The charged Bose gas: plasmon spectrum and Foldy energy

1. Model and scales

N spinless point bosons of mass m and charge Q occupy a periodic cube of volume Ω at zero temperature. The limit of large N and Ω is taken at fixed density n = N/Ω. A rigid uniform background of charge density −Qn makes the system neutral, and the medium has a constant relative permittivity κ. Two bosons a distance r apart repel with energy C/r, where in SI units C = Q²/(4πε_vac κ) and ε_vac is the permittivity of vacuum. The Fourier transform of this repulsion is V_q = 4πC/q².

The q = 0 parts of the boson–boson, boson–background and background–background energies cancel. With Bose operators a(k), a†(k) for plane waves of kinetic energy ε_k = ħ²k²/2m, the Hamiltonian is H = T + W, where

T = Σ_k ε_k a†(k)a(k),
W = (1/2) Σ′_q Σ_p Σ_p′ (V_q/Ω) a†(p+q) a†(p′−q) a(p′) a(p).   (1)

A prime on Σ excludes the zero wave vector. The quantities sought are the excitation energy E_k, the ground-state energy E_gs and the depletion N′/N, where N′ is the mean number of bosons with k ≠ 0.

The Bohr radius, the Rydberg and the density parameter r_s are built from the mass and the coupling of the bosons:

a_B = ħ²/(mC),   Ry = C/(2a_B) = ħ²/(2ma_B²),   (4π/3)(r_s a_B)³ = 1/n.   (2)

Small r_s therefore means high density. The plasma frequency is defined by ω_p² = 4πnC/m. The factors of k² cancel in the product of V_k and ε_k, so that

2nV_k ε_k = (ħω_p)².   (3)

Define a wave number k₀ by ħ²k₀²/2m = ħω_p, and put x = k/k₀. Then

ε_k = ħω_p x²,   nV_k = ħω_p/(2x²).   (4)

In a large box a sum over k becomes Ω∫d³k/(2π)³. For an isotropic function f this gives

(1/2) Σ′_k f = Nγ ∫₀^∞ x² f dx,   γ = k₀³/(4π²n).   (5)

Inserting n from (2) gives (ħω_p/Ry)² = 12/r_s³, and (k₀a_B)² = ħω_p/Ry, so the scales are

ħω_p = √12 r_s^(−3/2) Ry,   k₀a_B = 12^(1/4) r_s^(−3/4),   γ = 12^(3/4) r_s^(3/4)/(3π).   (6)

The integrals below reduce to Euler's beta function B(μ, ν) = Γ(μ)Γ(ν)/Γ(μ+ν). For positive μ and ν it has the two forms

B(μ, ν) = ∫₀¹ z^(μ−1) (1−z)^(ν−1) dz = 4 ∫₀^∞ x^(4μ−1) (1+x⁴)^(−μ−ν) dx,   (7)

which are related by z = x⁴/(1+x⁴).

2. First derivation: canonical transformation

Reduction to a quadratic Hamiltonian

Suppose that nearly all bosons occupy the state k = 0, so that N′ ≪ N. Replace a(0) and a†(0) by the number √N, and sort the terms of W by how many of these condensate operators they contain.

A term with four condensate operators would need q = 0 and is absent. A term with three is excluded by momentum conservation. Terms with two arise in four ways. The choice p = p′ = 0 creates a pair (q, −q) out of the condensate, and the choice p = −q, p′ = q returns a pair to it. The choices p = 0, p′ = q and p′ = 0, p = −q exchange an excited boson with a condensed one. Keeping these terms, and dropping those with three or four excited operators, gives

H₂ = Σ′_k { A_k a†(k)a(k) + (nV_k/2)[a†(k)a†(−k) + a(k)a(−k)] },   (8)

with A_k = ε_k + nV_k.

Diagonalisation

Introduce new operators by the Bogoliubov transformation

a(k) = u_k b(k) − v_k b†(−k),

with u_k and v_k real and even in k. The b(k) obey Bose commutation rules if u_k² − v_k² = 1. Substitute in (8) and bring the products to normal order. With the index k suppressed on the coefficients, the summand becomes

[A(u² + v²) − 2uv nV] b†(k)b(k) + [Av² − nV uv]
+ [(nV/2)(u² + v²) − A uv][b†(k)b†(−k) + b(k)b(−k)].

The pair terms vanish if A uv = (nV/2)(u² + v²). The identity (u² + v²)² − (2uv)² = 1 then fixes

u_k² + v_k² = A_k/E_k,   2u_k v_k = nV_k/E_k,   E_k = √(A_k² − n²V_k²).   (9)

With these values the coefficient of b†b is E_k and the constant is (E_k − A_k)/2. Hence

H₂ = (1/2) Σ′_k (E_k − ε_k − nV_k) + Σ′_k E_k b†(k)b(k).   (10)

Since A_k² − n²V_k² = ε_k² + 2nV_k ε_k, equation (3) gives the spectrum

E_k = √(ε_k² + ħ²ω_p²) = ħω_p √(1 + x⁴).   (11)

As k → 0 the excitation energy tends to ħω_p, so the quasiparticles are plasmons and the spectrum has a gap. For k ≫ k₀ the ratio E_k/ε_k tends to 1, the value for a free particle.

Compared with the free-particle energy ε_k, which rises from zero, the plasmon energy E_k stays nearly flat at ħω_p for small k and approaches ε_k from above at large k. The figure shows both in units of ħω_p against x = k/k₀, so that the curves are the same for every r_s. The two regimes meet at k = k₀, where ε_k equals the gap and E_k = 1.41 ħω_p.

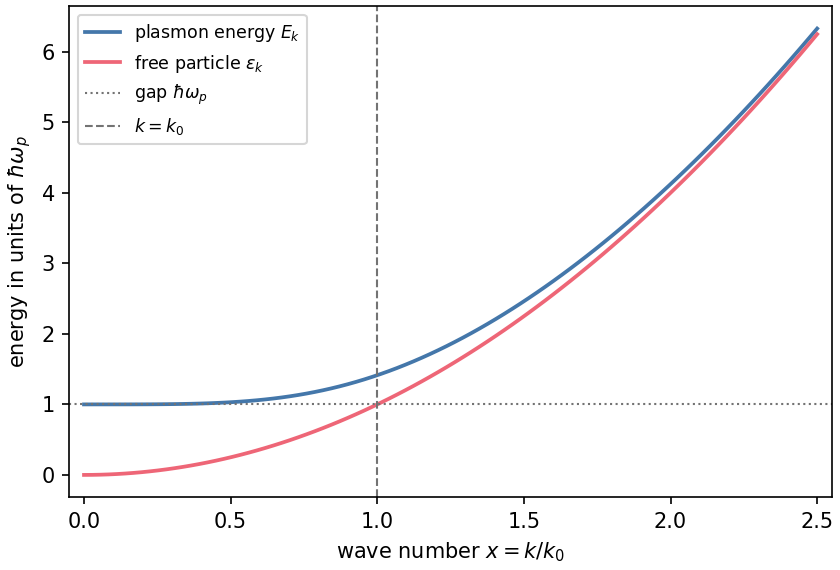

Ground-state energy

Every E_k is positive, so the ground state of H₂ is the vacuum of the b(k), and E_gs is the constant in (10). Equations (4) and (5) turn it into

E_gs/N = −γħω_p I,   I = ∫₀^∞ [x⁴ + 1/2 − x²√(1+x⁴)] dx.   (12)

Put x² = sinh s, so that √(1+x⁴) = cosh s. The bracket becomes (cosh s − sinh s)²/2 = exp(−2s)/2. Integrate by parts; the boundary term x exp(−2s)/2 vanishes at both ends. Then put z = exp(−2s), for which sinh s = (1−z)/(2√z). The result is

I = ∫₀^∞ (sinh s)^(1/2) exp(−2s) ds = B(3/4, 3/2)/(2√2) = 0.3389.   (13)

Inserting the scales (6) gives Foldy's energy,

E_gs/N = −c_E r_s^(−3/4) Ry,   c_E = 12^(5/4) I/(3π) = 0.803.   (14)

Depletion

In the vacuum of the b(k), the occupation of a plane wave with k ≠ 0 is

⟨a†(k)a(k)⟩ = v_k² = (A_k/E_k − 1)/2.

Summing with (5) gives

N′/N = γJ,   J = ∫₀^∞ [(x⁴ + 1/2)/√(1+x⁴) − x²] dx.   (15)

Under the same substitution the bracket is exp(−2s)/(2 cosh s), and dx = cosh s ds/(2√(sinh s)). Therefore

J = (1/4) ∫₀^∞ (sinh s)^(−1/2) exp(−2s) ds = B(5/4, 1/2)/(4√2) = 0.3090,   (16)

and with γ from (6),

N′/N = c_N r_s^(3/4),   c_N = 12^(3/4) J/(3π) = 0.211.   (17)

3. Second derivation: density response and coupling-constant integration

The energy in terms of density fluctuations

Consider the family H(λ) = T + λW, with 0 ≤ λ ≤ 1 and fixed N. Define the density operator ρ(q) = Σ_p a†(p)a(p+q). One commutation brings (1) to the form

W = (1/2) Σ′_q (V_q/Ω) [ρ†(q)ρ(q) − N].

The static structure factor of the ground state of H(λ) is S_λ(k) = ⟨ρ†(k)ρ(k)⟩_λ/N. Take this ground state to be nondegenerate and differentiable in λ. The Hellmann–Feynman theorem then says that the derivative of its energy with respect to λ is ⟨W⟩_λ. At λ = 0 all bosons have k = 0 and the energy is zero, so

E_gs = ∫₀¹ ⟨W⟩_λ dλ,   ⟨W⟩_λ = (1/2) Σ′_k nV_k [S_λ(k) − 1].   (18)

Response of free bosons

Let all the bosons share one orbital φ(r, t), normalised so that |φ|² is the density. In a potential energy U(r, t) it obeys

iħ ∂φ/∂t = [−(ħ²/2m)∇² + U] φ.

Take a weak wave U = U_k exp(iθ) + complex conjugate, with θ = k·r − ωt, and write

φ = √n [1 + α exp(iθ) + β* exp(−iθ)].

To first order in U_k the two Fourier components give

(ħω − ε_k) α = U_k,   (−ħω − ε_k) β = U_k.   (19)

The amplitude of the density wave is δn_k = n(α + β). The free response function χ₀ = δn_k/U_k is thus

χ₀(k, ω) = n/(ħω − ε_k) − n/(ħω + ε_k) = 2nε_k/[(ħω)² − ε_k²].   (20)

The retarded response is obtained by giving ω an infinitesimal positive imaginary part.

Self-consistent response

Suppose now that the interacting bosons respond as free ones do to the sum of the external potential and the mean potential of the induced charge. This is the time-dependent Hartree, or random-phase, approximation:

U_k = U_ext + λV_k δn_k,   δn_k = χ₀U_k.

Solving for χ_λ = δn_k/U_ext and using (3) gives

χ_λ(k, ω) = χ₀/(1 − λV_k χ₀) = 2nε_k/[(ħω)² − E_k(λ)²],
E_k(λ)² = ε_k² + 2λnV_k ε_k = ε_k² + λħ²ω_p².   (21)

At a pole of χ_λ a density wave persists without an external potential. For λ = 1 the pole lies at ħω = √(ε_k² + ħ²ω_p²), which is the plasmon spectrum (11).

Structure factor

Let |j⟩ be the excited states of H(λ), with excitation energies ξ_j above the ground state |0⟩. A nondegenerate ground state is symmetric under inversion, and first-order perturbation theory then gives the spectral representation

χ_λ(k, ω) = (1/Ω) Σ_j 2ξ_j |⟨j|ρ†(k)|0⟩|²/[(ħω)² − ξ_j²].

By completeness, the squared matrix elements add up to NS_λ(k). Comparison with (21) puts all their weight at ξ_j = E_k(λ). Equating the residues gives 2nE_k(λ)S_λ(k) = 2nε_k, or

S_λ(k) = ε_k/E_k(λ) = √[ε_k/(ε_k + 2λnV_k)].   (22)

At λ = 1 this is S = x²/√(1+x⁴), with derivative dS/dx = 2x(1+x⁴)^(−3/2).

Ground-state energy

Insert (22) in (18) at λ = 1 and use (4) and (5). An integration by parts, whose boundary term x(S − 1) vanishes at both ends, leads to the second form in (7):

⟨W⟩₁/(Nγħω_p) = (1/2) ∫₀^∞ (S − 1) dx = −∫₀^∞ x²(1+x⁴)^(−3/2) dx = −B(3/4, 3/4)/4.   (23)

The other values of λ follow by scaling. Replacing C by λC multiplies ω_p by λ^(1/2), k₀ by λ^(1/4) and γ by λ^(3/4). The interaction energy λ⟨W⟩_λ therefore equals λ^(5/4)⟨W⟩₁. The integral in (18) is that of λ^(1/4), which is 4/5, and so

E_gs = (4/5)⟨W⟩₁,   E_gs/N = −γħω_p B(3/4, 3/4)/5.   (24)

With (6) this is −0.803 r_s^(−3/4) Ry.

Depletion

Add to H(λ) the term Δ Σ′_k a†(k)a(k), with Δ ≥ 0. By the Hellmann–Feynman theorem, N′ is the derivative of E_gs with respect to Δ at Δ = 0. The energy at λ = 0 is still zero, so (18) keeps its form. In (19) the new term replaces ε_k by ε_k + Δ, and the same replacement carries through to the last form of (22), with V_k unchanged. The derivative needed is

∂S_λ/∂ε_k = λnV_k ε_k/E_k(λ)³.

Differentiating (18) then gives

N′ = ∫₀¹ (dλ/λ) (1/2) Σ′_k (λnV_k)² ε_k/E_k(λ)³.   (25)

At λ = 1, equations (4), (5) and (7) give for the half sum

(Nγ/4) ∫₀^∞ (1+x⁴)^(−3/2) dx = (Nγ/4) B(1/4, 5/4)/4.

At other λ it scales like γ, as λ^(3/4). The integral over λ supplies the factor 4/3, so that

N′/N = γ B(1/4, 5/4)/12.   (26)

With (6) this is 0.211 r_s^(3/4).

4. Agreement of the results

The recurrence Γ(μ+1) = μΓ(μ), with Γ(1/2) = √π and the reflection formula Γ(1/4)Γ(3/4) = π√2, reduces the beta functions of the two routes to the same constants:

B(3/4, 3/2)/(2√2) = B(3/4, 3/4)/5 = 2Γ(3/4)²/(5√π),
B(5/4, 1/2)/(4√2) = B(1/4, 5/4)/12 = 2Γ(5/4)²/(3√π).

Thus (24) coincides with (14), and (26) with (17).

The routes also agree on how the energy divides. The second gives ⟨T⟩ = E_gs − ⟨W⟩₁ = −E_gs/4. In the first, ⟨T⟩ = Σ′_k ε_k v_k², and the extra factor x² = sinh s turns the integral (16) into one quarter of (13), which again gives −E_gs/4. The correlations thus lower the Coulomb energy by five times the kinetic energy that they cost.

5. What each route assumes

Both routes use the model of section 1: point bosons at zero temperature, a rigid neutralising background, a constant permittivity, and a uniform state in the limit of large volume.

The canonical transformation

The first route has two further premises: the condensate operators may be replaced by √N, and the terms with three or four excited operators may be dropped. The condition N′ ≪ N behind the replacement can be checked against the result. By (17) it is met when r_s^(3/4) ≪ 1.

The truncation is governed by the same parameter. By (4), each term of W carries the factor V_q/Ω = ħω_p/(2Nx²), with x = q/k₀, and each condensate operator contributes √N. For a box of fixed size in units of 1/k₀, equation (5) makes N proportional to 1/γ. In units of ħω_p, the terms with two, three and four excited operators therefore carry the factors 1, γ^(1/2) and γ. Using N in place of the condensate number N − N′ in (8) changes H₂ by terms that also carry the factor γ. This counting orders the terms without bounding their sums. The premise is that the lowest order in γ gives the leading behaviour as r_s → 0.

The response method

The second route keeps N fixed and replaces no operator by a number. It assumes a nondegenerate ground state that evolves smoothly from the ideal condensate, and it assumes the Hartree form (21) at every coupling between 0 and 1, also in the presence of the small shift Δ. Since r_s is proportional to C, the coupling λ corresponds to the density parameter λr_s, which does not exceed that of the actual gas.

The Hartree potential treats the density around a given boson as the mean density. It thus takes the pair distribution g(r), normalised to 1 for uncorrelated particles, to be 1. This premise can be checked against the structure factor that it produces, through

g(r) = 1 + (1/N) Σ′_k [S(k) − 1] exp(ik·r).

Because S(k) < 1 for all k, the deviation |g(r) − 1| is largest at r = 0. Equation (5) and an integration by parts give

1 − g(0) = 2γ ∫₀^∞ x²(1 − S) dx = (4γ/3) ∫₀^∞ x⁴(1+x⁴)^(−3/2) dx = γB(5/4, 1/4)/3.

Comparison with (26) shows that

1 − g(0) = 4N′/N = 0.846 r_s^(3/4).   (27)

A shallow correlation hole and a small depletion are therefore the same condition, and both vanish as r_s → 0. A pair distribution cannot be negative, so (22) cannot hold for r_s above (4c_N)^(−4/3) = 1.25.

The shared premise

Without an external potential and at λ = 1, equations (19) read

ħωα = A_k α + nV_k β,   −ħωβ = A_k β + nV_k α.

These are also the Heisenberg equations that (8) gives for components of a(k) and a†(−k) with frequency ω. Both routes thus treat the fluctuations about the condensate as independent harmonic modes. Their agreement checks the two calculations, while this linearisation remains a premise of both.

6. Bipolarons in a model oxide

Take a model doped oxide whose carriers are bipolarons, treated as unbreakable spinless point bosons whose charge |Q| is 2 elementary charges. Assume a mass of 2 electron masses, a frequency-independent relative permittivity κ = 300 and a boson density n = 2 × 10²⁰ cm⁻³. The following values belong to this model, at lowest order in γ.

The charge enters a_B as Q⁻² and Ry as Q⁴. Equation (2) gives a_B = 1.98 nm, Ry = 4.84 meV and r_s = 0.535. By (6), the plasmon gap is ħω_p = 42.9 meV, the crossover to free-particle motion lies at k₀ = 1.50 nm⁻¹, and γ = 0.428.

The Foldy energy (14) is −6.21 meV per boson, and the depletion (17) is 0.132. Equation (27) gives g(0) = 0.47. At the same mass and permittivity, this value of g(0) stays non-negative down to a density of 1.6 × 10¹⁹ cm⁻³, below which the structure factor (22) cannot describe the model.